# Time lag of a membrane with nonlinear trapping

## Premises and conventions

A flat membrane occupies $0\le x\le L$. Hydrogen atoms in ordinary lattice sites have the concentration $c(x,t)$, counted in atoms per volume, and move with a constant diffusion coefficient $D$. Atoms held in traps do not move. The total content, lattice plus traps, is $C$. Five premises define the problem.

1. The flux in the direction of increasing $x$ is carried by the lattice atoms, $J=-D\,\partial c/\partial x$.
2. Lattice and traps are in local equilibrium, so that the content is a function $C(c)$ of the local lattice concentration. The traps are uniformly distributed and their density is constant in time.
3. $C(0)=0$, and on $0\le c\le c_0$ the function is continuously differentiable with $0<C'(c)\le S$ for some finite $S$.
4. The membrane is empty at $t=0$.
5. For $t>0$ the entrance face is held at $c(0,t)=c_0$ and the exit face at $c(L,t)=0$. The step at the entrance is understood as the limit of ever faster continuous rises from $0$ to $c_0$, in which the contents and the released amounts converge.

Conservation of atoms gives

$$\frac{\partial C(c)}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}. \tag{1}$$

In the steady state the left side vanishes, so $c$ is linear in $x$. With the two face values,

$$c_s(x)=c_0\left(1-\frac{x}{L}\right),\qquad J_s=\frac{Dc_0}{L}. \tag{2}$$

The traps appear in neither expression. They enter through the approach to this state.

Let $Q(t)=\int_0^t J(L,t')\,dt'$ be the number of atoms released per area at the exit face. The time lag $\theta$ is defined by the late straight line of $Q$:

$$Q(t)-J_s\,(t-\theta)\to 0\qquad (t\to\infty). \tag{3}$$

Since $J_s>0$, at most one number $\theta$ satisfies this condition. It is the time at which the extrapolated line crosses $Q=0$.

## A balance that holds at every time

Multiply (1) by $x$ and integrate over the membrane. Integration by parts on the right side gives

$$\frac{d}{dt}\int_0^L x\,C\,dx
= D\left[x\frac{\partial c}{\partial x}\right]_0^L-D\int_0^L\frac{\partial c}{\partial x}\,dx
=-L\,J(L,t)+D\,c_0. \tag{4}$$

The first bracket contributes at $x=L$, where $D\,\partial c/\partial x=-J$. The remaining integral is $c(L,t)-c(0,t)=-c_0$.

Now integrate (4) from $0$ to $t$. The membrane was empty at the start, so the moment of the content begins at zero, and

$$L\,Q(t)=D c_0\,t-\int_0^L x\,C\big(c(x,t)\big)\,dx. \tag{5}$$

For a continuous rise $b(t)$ of the entrance concentration, the first term on the right would be $D\int_0^t b\,dt'$. It tends to $Dc_0t$ as the rise becomes a step.

Equation (5) contains no approximation beyond the premises, and $C(c)$ may be nonlinear. What remains is to show that the integral on the right tends to its steady value.

## Approach to the steady state

Set $w(x,t)=c_s(x)-c(x,t)$. Because $c_s$ is independent of time and linear in $x$, (1) becomes

$$C'(c)\,\frac{\partial w}{\partial t}=D\,\frac{\partial^2 w}{\partial x^2}.$$

This is a parabolic equation with a positive coefficient $C'(c)$. Initially $w=c_s\ge0$. At the exit $w=0$, and at the entrance $w=c_0-b(t)\ge0$ during the rise and $w=0$ afterwards. The minimum principle for parabolic equations then gives $w\ge0$ throughout. The same principle applied to $c$ gives $c\ge0$. Hence

$$0\le c(x,t)\le c_s(x). \tag{6}$$

Define a weighted deficit of content,

$$M(t)=\int_0^L \sin\frac{\pi x}{L}\,\big[C(c_s)-C(c)\big]\,dx .$$

By (6) and $C'>0$, $M\ge0$. Differentiate, use (1) with $\partial^2c/\partial x^2=-\partial^2w/\partial x^2$, and integrate by parts twice. The boundary terms vanish because both the sine and $w$ vanish at the faces:

$$\frac{dM}{dt}=D\int_0^L\sin\frac{\pi x}{L}\,\frac{\partial^2w}{\partial x^2}\,dx
=-\frac{\pi^2D}{L^2}\int_0^L\sin\frac{\pi x}{L}\;w\,dx .$$

The mean value theorem and $C'\le S$ give $C(c_s)-C(c)\le S\,w$. Therefore

$$\frac{dM}{dt}\le-\frac{\pi^2D}{S L^2}\,M, \tag{7}$$

and $M$ decays to zero at least exponentially.

The quantity needed in (5) has the weight $x$ in place of the sine:

$$R(t)=\int_0^L x\,\big[C(c_s)-C(c)\big]\,dx .$$

Choose a small length $\delta$. On $0\le x\le L-\delta$ the ratio $x/\sin(\pi x/L)$ is bounded, so this part of $R$ is at most a constant times $M$ and tends to zero. The part from the last interval of width $\delta$ is at most $\delta L\,C(c_0)$. Since $\delta$ can be made as small as desired, $R(t)\to0$.

## The time lag

Write the integral in (5) as its steady value minus $R$, and divide by $L$:

$$Q(t)=\frac{Dc_0}{L}\left[t-\frac{1}{Dc_0}\int_0^L x\,C\big(c_s(x)\big)\,dx\right]+\frac{R(t)}{L}.$$

Comparison with (3) yields the time lag

$$\boxed{\;\theta=\frac{1}{D c_0}\int_0^L x\,C\!\left(c_0\Big(1-\frac{x}{L}\Big)\right)dx\;} \tag{8}$$

The transient has to be solved nowhere: the lag is fixed by the equilibrium content on the steady profile. Since $R\ge0$, the released amount approaches its late line from above.

With $u=1-x/L$, (8) takes the form

$$\theta=\frac{L^2}{Dc_0}\int_0^1(1-u)\,C(c_0u)\,du. \tag{9}$$

**Linear content.** For $C=rc$ with constant $r$, the integral in (9) is $rc_0/6$, and $\theta=rL^2/(6D)$. A Laplace transform confirms this independently. With $q=\sqrt{rs/D}$, the transformed equation $rs\,\tilde c=D\,\tilde c''$ and the face values $c_0/s$ and $0$ give

$$\tilde c=\frac{c_0}{s}\,\frac{\sinh q(L-x)}{\sinh qL},\qquad
\tilde Q=\frac{\tilde J(L)}{s}=\frac{Dc_0}{L}\,\frac{1}{s^2}\,\frac{qL}{\sinh qL}.$$

Near $s=0$, $qL/\sinh qL=1-q^2L^2/6+\dots$, so

$$\tilde Q=\frac{Dc_0}{L}\left[\frac1{s^2}-\frac{rL^2}{6D}\,\frac1s+\dots\right].$$

The two singular terms are the transform of $J_s(t-\theta)$ with the same $\theta$. The other poles lie at negative $s$ and give decaying terms.

## Recovering the content from the time lag

Let $\theta(c_0)$ be the lag measured in separate runs, each started with an empty membrane. Substituting $c=c_0u$ in (9) gives

$$\frac{D}{L^2}\,c_0^3\,\theta(c_0)=\int_0^{c_0}(c_0-c)\,C(c)\,dc .$$

The first derivative of the right side with respect to $c_0$ is $\int_0^{c_0}C(c)\,dc$, since the integrand vanishes at the upper limit. A second derivative gives

$$C(c_0)=\frac{D}{L^2}\,\frac{d^2}{dc_0^2}\Big[c_0^3\,\theta(c_0)\Big]. \tag{10}$$

The lag as a function of the entrance concentration thus determines the whole content function, provided that $D$ is known. If $c_0$ is known, the steady flux supplies it through $D=J_sL/c_0$.

## Traps that hold one atom each

Let there be $N_t$ traps per volume, each either empty or holding one atom. Let $N_L$ be the density of lattice sites, and let an atom in a trap have an energy lower by $E_b$ than an atom in a lattice site. The internal partition functions of the atom in the two kinds of site are taken as equal, with the common value $\zeta$.

With chemical potential $\mu$ measured from the energy of a lattice site, the ratio of the statistical weights of occupied and empty sites is $\zeta e^{\mu/k_BT}$ for the lattice and $\zeta e^{(\mu+E_b)/k_BT}$ for a trap. For the lattice this ratio equals $c/(N_L-c)$, which becomes $c/N_L$ under the premise $c\ll N_L$. The occupied fraction $f$ of the traps therefore obeys

$$\frac{f}{1-f}=\frac{c}{N_L}\,e^{E_b/k_BT},$$

or

$$f=\frac{c}{c+K},\qquad K=N_L\,e^{-E_b/k_BT}. \tag{11}$$

The content is $C=c+N_t\,c/(c+K)$. Its slope $1+N_tK/(c+K)^2$ is positive and at most $S=1+N_t/K$, so premise 3 holds for every $K>0$.

Insert this content in (9), with $k=K/c_0$. The lattice part gives $1/6$. The trap part requires

$$g(k)=\int_0^1\frac{(1-u)\,u}{u+k}\,du .$$

Writing $u/(u+k)=1-k/(u+k)$ splits it into

$$g(k)=\frac12-k\int_0^1\frac{1-u}{u+k}\,du .$$

In the remaining integral, $1-u=(1+k)-(u+k)$, so that it equals $(1+k)\ln(1+1/k)-1$. Hence

$$g(k)=\frac12+k-k(1+k)\ln\!\left(1+\frac1k\right), \tag{12}$$

$$\theta=\frac{L^2}{6D}\left[1+\frac{6N_t}{c_0}\,g\!\left(\frac{K}{c_0}\right)\right]. \tag{13}$$

Two limits follow.

**Weak filling, $k\to\infty$.** The integrand of $g$ tends to $(1-u)u/k$, so $g\to1/(6k)$ and
$$\theta\to\frac{L^2}{6D}\left(1+\frac{N_t}{K}\right).$$
The lag is independent of $c_0$, as for a linear content with $r=1+N_t/K$.

**Saturated deep traps, $k\to0$.** Since $k\ln(1+1/k)\to0$, $g\to1/2$ and

$$\theta_{\rm sat}=\frac{L^2}{6D}\left(1+\frac{3N_t}{c_0}\right). \tag{14}$$

Here the long-time limit that defines $\theta$ is taken first, at fixed $K>0$, and $K\to0$ afterwards.

The integrand of $g$ decreases as $k$ grows. Therefore $g<1/2$ for every $k>0$, and (14) is an upper bound to (13). If (14) is used to interpret a lag that obeys (13), the inferred trap density is

$$N_{\rm app}=\frac{c_0}{3}\left(\frac{6D\theta}{L^2}-1\right)=2g(k)\,N_t, \tag{15}$$

which is below the true density.

In the saturated limit, $\theta$ is a linear function of $1/c_0$ with intercept $a=L^2/(6D)$ and slope $m=N_tL^2/(2D)$. Runs at two entrance concentrations then yield both unknowns, $D=L^2/(6a)$ and $N_t=m/(3a)$.

## Saturated traps as a moving front

The limit $K\to0$ can be checked against a solution of the transient. In this limit traps are full wherever lattice atoms are present. A sharp front at $x=s(t)$ separates a region with full traps from an empty one. Behind the front the trap content is constant, so $\partial c/\partial t=D\,\partial^2c/\partial x^2$, with $c(0,t)=c_0$ and $c(s,t)=0$. The atoms that reach the front fill the traps there:

$$-D\,\frac{\partial c}{\partial x}\bigg|_{x=s}=N_t\,\frac{ds}{dt}.$$

Until the front reaches the exit face, these conditions are met by

$$c=c_0\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right],\qquad s=2\lambda\sqrt{Dt}. \tag{16}$$

The profile solves the diffusion equation and has the required values at both ends. The front condition fixes $\lambda$ through

$$\frac{N_t}{c_0}=\frac{e^{-\lambda^2}}{\sqrt\pi\,\lambda\operatorname{erf}\lambda}. \tag{17}$$

The front arrives at $x=L$ at the breakthrough time $t_b=L^2/(4D\lambda^2)$. Up to then $Q=0$, and the balance (5) demands

$$Dc_0\,t=\int_0^{s}x\,(c+N_t)\,dx .$$

Inserting (16) and using (17) satisfies this equation. With $\eta=x/2\sqrt{Dt}$ the right side is

$$4Dt\int_0^\lambda\eta\left[c_0\Big(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\Big)+N_t\right]d\eta .$$

Integration by parts gives

$$\int_0^\lambda\eta\operatorname{erf}\eta\,d\eta=\frac{\lambda^2}{2}\operatorname{erf}\lambda+\frac{\lambda e^{-\lambda^2}}{2\sqrt\pi}-\frac14\operatorname{erf}\lambda .$$

The right side of the balance thus becomes

$$4Dt\left[\frac{c_0}{4}-\frac{c_0\lambda e^{-\lambda^2}}{2\sqrt\pi\operatorname{erf}\lambda}+\frac{N_t\lambda^2}{2}\right].$$

By (17) the last two terms cancel, and $Dc_0t$ remains.

At $t=t_b$ the front is at $L$. The error function is concave for positive argument, so $\operatorname{erf}\eta\ge(\eta/\lambda)\operatorname{erf}\lambda$ and the profile lies at or below $c_s$. The balance then gives

$$Dc_0t_b\le\int_0^Lx\,(c_s+N_t)\,dx=Dc_0\,\theta_{\rm sat},$$

that is, $t_b\le\theta_{\rm sat}$.

For $N_t/c_0\to\infty$, (17) requires $\lambda\to0$. With $e^{-\lambda^2}=1-\lambda^2+\dots$ and $\sqrt\pi\,\lambda\operatorname{erf}\lambda=2\lambda^2(1-\lambda^2/3+\dots)$,

$$\frac{N_t}{c_0}=\frac1{2\lambda^2}-\frac13+O(\lambda^2),$$

and therefore

$$t_b=\frac{L^2}{2D}\left[\frac{N_t}{c_0}+\frac13+O(\lambda^2)\right]=\theta_{\rm sat}+O\!\left(\frac{\lambda^2L^2}{D}\right).$$

Breakthrough time and time lag agree in both terms of (14), and their difference in units of $L^2/D$ vanishes in this limit.

## Numerical illustration: a model of hydrogen in aluminium at 400 K

Consider a model metal membrane that stands for aluminium with vacancy traps at 400 K. Its thickness is 1 mm, and the entrance face is held at a lattice concentration of 10¹⁷ cm$^{-3}$. The assumed parameters are

- diffusion coefficient $D$ = 10⁻⁶ cm$^2$/s,
- density of lattice sites $N_L$ = 6 × 10²² cm$^{-3}$,
- density of immobile vacancies $N_t$ = 10¹⁸ cm$^{-3}$, each holding at most one atom,
- binding energy $E_b$ = 0.6 eV.

The times below are those of the model. The ratio $c_0/N_L$ is 1.67 × 10⁻⁶, in keeping with the dilute-lattice premise.

Equation (11) gives $K$ = 1.65 × 10¹⁵ cm$^{-3}$, hence $k$ = 0.0165. The traps are less than half full where $c<K$, which on the steady profile is a layer of thickness $kL$ = 16.5 µm at the exit face. From (12), $g$ = 0.4473.

| Quantity | Value |
|---|---|
| Lag without traps, $L^2/(6D)$ | 1667 s |
| Lag with traps, equation (13) | 4.640 × 10⁴ s |
| Saturated limit, equation (14) | 5.167 × 10⁴ s |
| Steady flux $J_s$ | 1.00 × 10¹² cm$^{-2}$ s$^{-1}$ |

The vacancies multiply the lag by 27.8, while the steady flux is the same with and without them. A diffusion coefficient calculated from $L^2/(6\theta)$ would be 3.59 × 10⁻⁸ cm$^2$/s in place of the assumed lattice value.

The saturated formula overestimates the lag by 11.4 percent. Used in reverse, as in (15), it would assign the membrane a vacancy density of 8.95 × 10¹⁷ cm$^{-3}$. For the same membrane with $K\to0$, (17) gives $\lambda$ = 0.2200, and the front breaks through 21.4 s before $\theta_{\rm sat}$.

The two limits of the time lag (13), weak filling and saturated traps, are compared with the full result in the plot of $\theta$ against $c_0$, with $L$ = 1 mm, $T$ = 400 K and the assumed values of $D$, $N_L$, $N_t$ and $E_b$ held fixed. The full curve stays below both limits, which cross at $c_0$ = 4.96 × 10¹⁵ cm$^{-3}$, and passes from the constant lag of weak filling to the falling lag of saturated traps. At high $c_0$ it approaches the lag without traps.

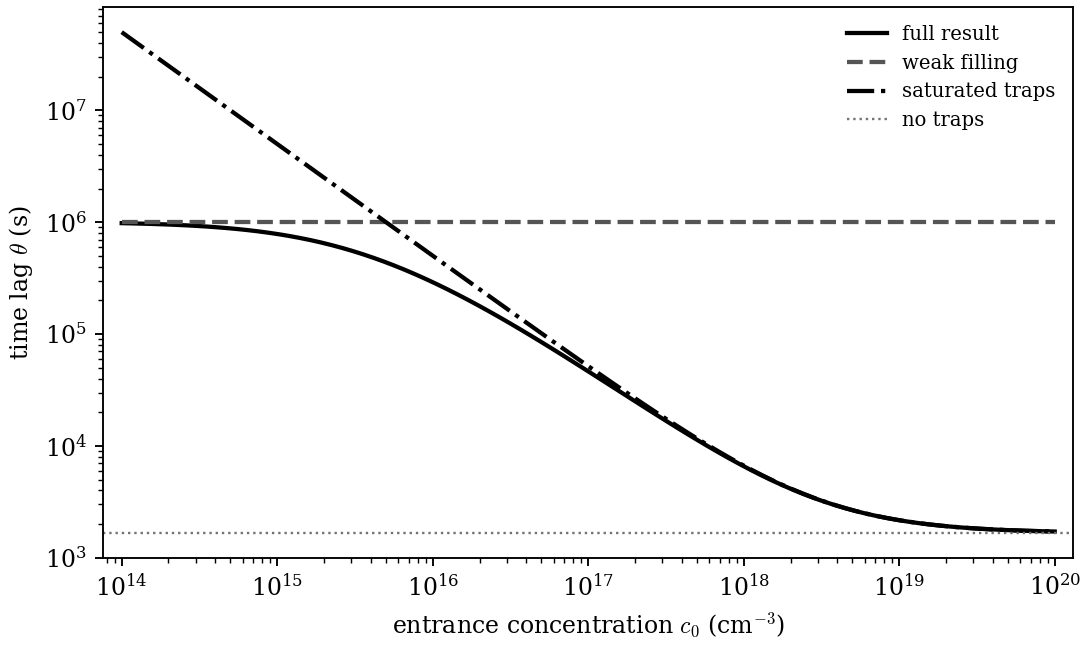

